Clifford representations in any dimension, and the five Γ matrices of a j = 3/2 band

Premises and conventions

A representation with n generators is a set of complex N × N matrices Γ₁, …, Γₙ, with N ≥ 1, that obey

{Γᵣ, Γₛ} = 2δᵣₛ 𝟙.   (1)

Here {X, Y} = XY + YX, and 𝟙 is the unit matrix. Each generator therefore squares to 𝟙, and distinct generators anticommute. We write n = 2k or n = 2k + 1, so that k = ⌊n/2⌋.

A subspace is invariant if every generator maps it into itself. A representation is irreducible if it has no invariant subspace besides zero and the whole space. Two representations are equivalent if one invertible matrix S gives Γ′ᵣ = SΓᵣS⁻¹ for all r.

The Pauli matrices are σ₁ with rows (0, 1) and (1, 0), σ₂ with rows (0, −i) and (i, 0), and σ₃ = diag(1, −1). They obey (1), and σ₁σ₂σ₃ = i𝟙. The Kronecker product X⊗Y consists of the blocks XᵣₛY and satisfies (X⊗Y)(X′⊗Y′) = XX′⊗YY′.

Step 1. Taking a square root with matrices

For a real vector d with n components, let H = d·Γ = Σ dᵣΓᵣ.

Predict: what must the matrices satisfy if H² = |d|²𝟙 is to hold for every d?

Expanding the square gives

H² = Σ dᵣ²Γᵣ² + Σ(r<s) dᵣdₛ{Γᵣ, Γₛ}.

A vector d with one nonzero component forces Γᵣ² = 𝟙. A vector with two then forces {Γᵣ, Γₛ} = 0. Conversely, (1) reduces the expansion to

H² = |d|²𝟙.   (2)

Step 2. Building representations

Suppose we have 2k + 1 generators of size 2ᵏ. For k = 0 the single number Γ₁ = 1 serves.

Predict: how many generators can you gain by doubling the size?

Two can be gained. Define

Γ′ᵣ = σ₁⊗Γᵣ for r = 1, …, 2k + 1,
Γ′₂ₖ₊₂ = σ₂⊗𝟙,   Γ′₂ₖ₊₃ = σ₃⊗𝟙.   (3)

Each squares to 𝟙. The first 2k + 1 anticommute with one another through their second factors, and every other pair anticommutes through its first factors. By induction, 2k + 1 generators of size 2ᵏ exist for every k. Dropping the last one leaves 2k generators of the same size.

Step 3. Even n: dimension and uniqueness

Take any representation with n = 2k. Pair the generators into lowering and raising matrices,

Lⱼ = (Γ₂ⱼ₋₁ + iΓ₂ⱼ)/2,   Rⱼ = (Γ₂ⱼ₋₁ − iΓ₂ⱼ)/2,   j = 1, …, k.

Predict: what are their anticommutators?

Matrices from different pairs anticommute by (1). Within a pair, {Lⱼ, Lⱼ} = {Rⱼ, Rⱼ} = (2 + 2i²)𝟙/4 = 0 and {Lⱼ, Rⱼ} = (2 − 2i²)𝟙/4 = 𝟙. Hence

{Lⱼ, Lₗ} = {Rⱼ, Rₗ} = 0,   {Lⱼ, Rₗ} = δⱼₗ 𝟙.   (4)

There is a nonzero vector v that every Lⱼ annihilates. To find it, start with any nonzero vector and go through j = 1, …, k. Apply Lⱼ if the result is nonzero, and otherwise keep the vector. After this stage Lⱼ annihilates the vector, because Lⱼ² = 0. The earlier lowering matrices still annihilate it, because they anticommute with Lⱼ.

Predict: how many independent vectors can the raising matrices make from v?

Since Rⱼ² = 0, each is used once or not at all, which gives 2ᵏ candidates. For a subset A of the indexes 1, …, k, let v(A) be the product of the Rⱼ with j in A, written in ascending order, acting on v. Let p count the members of A smaller than j. Moving Rⱼ or Lⱼ through that product with (4) gives these rules:

• If j is not in A, then Lⱼv(A) = 0 and Rⱼv(A) = (−1)ᵖ v(A with j added).
• If j is in A, then Rⱼv(A) = 0 and Lⱼv(A) = (−1)ᵖ v(A with j removed).

No v(A) vanishes, because lowering leads it back to ±v. Each is an eigenvector of every RⱼLⱼ, with eigenvalue 1 if j is in A and 0 otherwise. Different subsets have different lists of eigenvalues, so the 2ᵏ vectors are linearly independent. Their span is invariant, because Γ₂ⱼ₋₁ = Lⱼ + Rⱼ and Γ₂ⱼ = −i(Lⱼ − Rⱼ).

Three conclusions follow. First, every representation with 2k generators has

N ≥ 2ᵏ.   (5)

Second, an irreducible representation equals this span and has N = 2ᵏ. Conversely, a representation of that size is irreducible, since a smaller nonzero invariant subspace would violate (5). Third, the two rules fix every matrix element in the basis v(A), whatever representation we began with. All irreducible representations with 2k generators are therefore equivalent.

Step 4. Odd n: a sign appears

For n = 2k + 1, form the product P = Γ₁Γ₂⋯Γₙ.

Predict: does P commute or anticommute with a generator?

It commutes, because a generator moved through P passes itself and 2k others, collecting an even number of minus signs. Reversing the order of the factors takes n(n − 1)/2 = k(2k + 1) exchanges, and P times its reverse is 𝟙. Thus P² = (−1)ᵏ𝟙, and

Ω = (−i)ᵏ Γ₁Γ₂⋯Γ₂ₖ₊₁   (6)

obeys Ω² = 𝟙. An eigenspace of Ω is invariant, since Ω commutes with every generator. In an irreducible representation it must be the whole space, so Ω = ω𝟙 with ω = +1 or −1. Multiplying (6) on the right by ωΓ₂ₖ₊₁ gives

Γ₂ₖ₊₁ = ω(−i)ᵏ Γ₁Γ₂⋯Γ₂ₖ.   (7)

Predict: how many inequivalent irreducible representations does this leave?

By (7), a subspace invariant under the first 2k generators is invariant under the last. The first 2k therefore act irreducibly, and Step 3 fixes them up to equivalence, with N = 2ᵏ. The sign ω then fixes the last generator, so there are at most two classes.

Both occur. In (3) each doubling multiplies P by σ₁σ₂σ₃ = i𝟙, so that construction has P = iᵏ𝟙 and ω = +1. Reversing the sign of one generator preserves (1) and gives ω = −1. The two are inequivalent, because S𝟙S⁻¹ cannot equal −𝟙.

We have proved that irreducible complex representations have dimension 2^⌊n/2⌋, with one equivalence class for even n and two for odd n.

Step 5. The largest set, and the spectrum

Predict: can matrices of size 2ᵏ hold 2k + 2 generators?

They cannot, since (5) would require N ≥ 2ᵏ⁺¹. Matrices of size 2ᵏ hold at most 2k + 1 mutually anticommuting members that square to 𝟙, and (3) reaches this bound. Sizes 2, 4 and 8 hold three, five and seven.

Predict: which eigenvalues does H = d·Γ have, and how often does each occur?

Let n ≥ 2 and d ≠ 0. By (2), the matrices Π± = (𝟙 ± H/|d|)/2 are projectors that sum to 𝟙 and obey HΠ± = ±|d|Π±. For s ≠ r we have Γᵣ = −ΓₛΓᵣΓₛ, so cyclicity of the trace gives tr Γᵣ = −tr Γᵣ = 0. Hence tr Π± = N/2. The trace of a projector is its rank, so

E = ±|d|, each with multiplicity N/2.   (8)

For a free Dirac particle of mass m and momentum p, take d = (cpx, cpy, cpz, mc²), with c the speed of light. For m > 0 this calls for four generators, one more than 2 × 2 matrices hold. The irreducible Dirac matrices are thus 4 × 4 and unique up to equivalence, and E = ±√(c²p² + m²c⁴), each twice.

Step 6. Five generators from j = 3/2

Our model of a valence band of the germanium kind consists of four j = 3/2 states with the Luttinger Hamiltonian, quadratic in the wave vector q. Electron energies are measured from the band top, and x, y, z are the cubic axes:

H_L = −κ[(γ₁ + 5γ₂/2)q²𝟙 − 2γ₂(qx²Jx² + qy²Jy² + qz²Jz²) − 2γ₃(qy qz{Jy, Jz} + qz qx{Jz, Jx} + qx qy{Jx, Jy})].   (9)

Here κ = ħ²/(2m₀), m₀ is the free-electron mass, and γ₁, γ₂, γ₃ are real parameters. The angular momentum matrices are in units of ħ, with Jz = diag(3/2, 1/2, −1/2, −3/2). The matrix Jx + iJy has the entries √3, 2, √3 just above the diagonal and zeros elsewhere, and Jx − iJy is its transpose. Multiplying out gives

Γ₁ = {Jy, Jz}/√3 = σ₃⊗σ₂,
Γ₂ = {Jz, Jx}/√3 = σ₃⊗σ₁,
Γ₃ = {Jx, Jy}/√3 = σ₂⊗𝟙,
Γ₄ = (Jx² − Jy²)/√3 = σ₁⊗𝟙,
Γ₅ = Jz² − (5/4)𝟙 = σ₃⊗σ₃.

Predict: do these obey (1), and to which class do they belong?

Each squares to 𝟙, and each pair anticommutes in one Kronecker factor while commuting in the other, so (1) holds. Their product is (σ₂σ₁σ₃)⊗(σ₂σ₁σ₃) = −𝟙. Equation (6) with k = 2 gives ω = +1, so they are equivalent to the set built by (3). By Step 5, no sixth generator can join them.

Using Jx² + Jy² + Jz² = (15/4)𝟙, we find

Jx² = (5/4)𝟙 − Γ₅/2 + √3 Γ₄/2,
Jy² = (5/4)𝟙 − Γ₅/2 − √3 Γ₄/2,
Jz² = (5/4)𝟙 + Γ₅.

In (9) the three terms (5/4)𝟙 cancel the term 5γ₂/2. What remains is H_L = −κγ₁q²𝟙 + d·Γ, with

(d₁, d₂, d₃) = 2√3 κγ₃ (qy qz, qz qx, qx qy),
d₄ = √3 κγ₂ (qx² − qy²),
d₅ = κγ₂ (2qz² − qx² − qy²).

Predict: can you write the bands without expanding a determinant?

Put C = qx²qy² + qy²qz² + qz²qx². Then d₁² + d₂² + d₃² = 12κ²γ₃²C and d₄² + d₅² = 4κ²γ₂²(q⁴ − 3C). For q ≠ 0 this gives |d| = 2κq²g, and (8) yields

E± = −κq²(γ₁ ∓ 2g),   g = √[γ₂² + 3(γ₃² − γ₂²)C/q⁴].   (10)

For g > 0 each of the two bands is doubly degenerate. For γ₁ > 2g, the definition E± = −ħ²q²/(2m±) gives the heavy-hole mass m₊ = m₀/(γ₁ − 2g) and the light-hole mass m₋ = m₀/(γ₁ + 2g).

Numerical illustration

Take the assumed parameters γ₁ = 13, γ₂ = 4 and γ₃ = 5, so that the results belong to the model and are not measured values for germanium. At q = 0.2 nm⁻¹ the energy scale is κq² = 1.52 meV.

Predict: C/q⁴ is 0 along [100] and 1/3 along [111]. In which direction is the splitting 2|d| larger?

Equation (10) gives g = γ₂ along [100] and g = γ₃ along [111].

Along [100]: E₊ = −7.62 meV and E₋ = −32.0 meV, with m₊ = 0.200 m₀ and m₋ = 0.0476 m₀.

Along [111]: E₊ = −4.57 meV and E₋ = −35.1 meV, with m₊ = 0.333 m₀ and m₋ = 0.0435 m₀.

In both directions the four states form two pairs placed symmetrically about −κγ₁q² = −19.8 meV. Because γ₃ > γ₂, the splitting is larger along [111], where it is 30.5 meV, than along [100], where it is 24.4 meV.

The plot below follows the two doubly degenerate bands (10), with the same parameters and q = 0.2 nm⁻¹, as the wave vector turns by an angle θ from [001], which is equivalent to [100], through [111] to [110]. At every angle they lie at ±|d| from −κγ₁q², as (8) requires, so each curve is the mirror image of the other. Their separation is smallest along [001] and largest along [111], at θ = 54.7°.

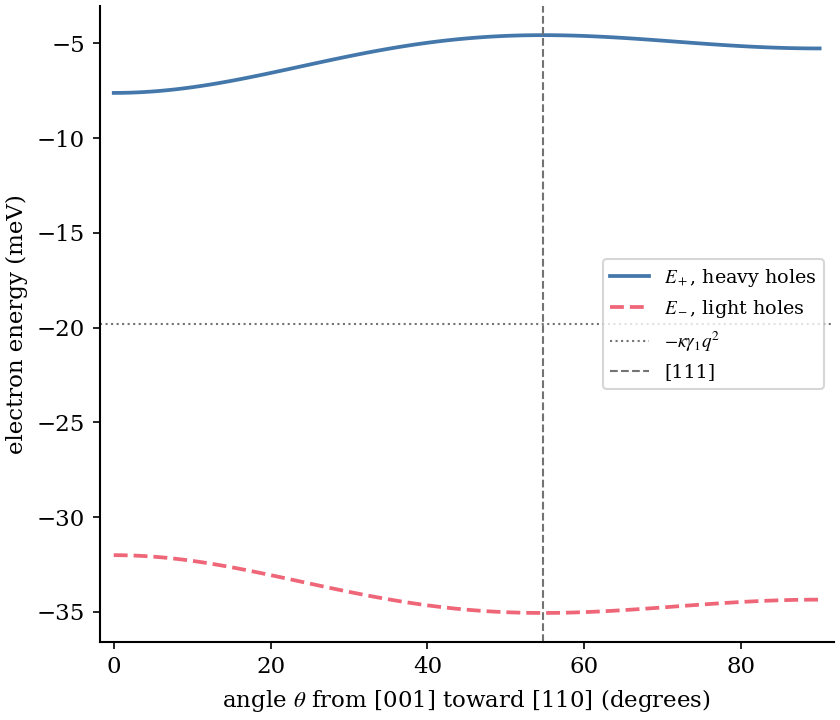

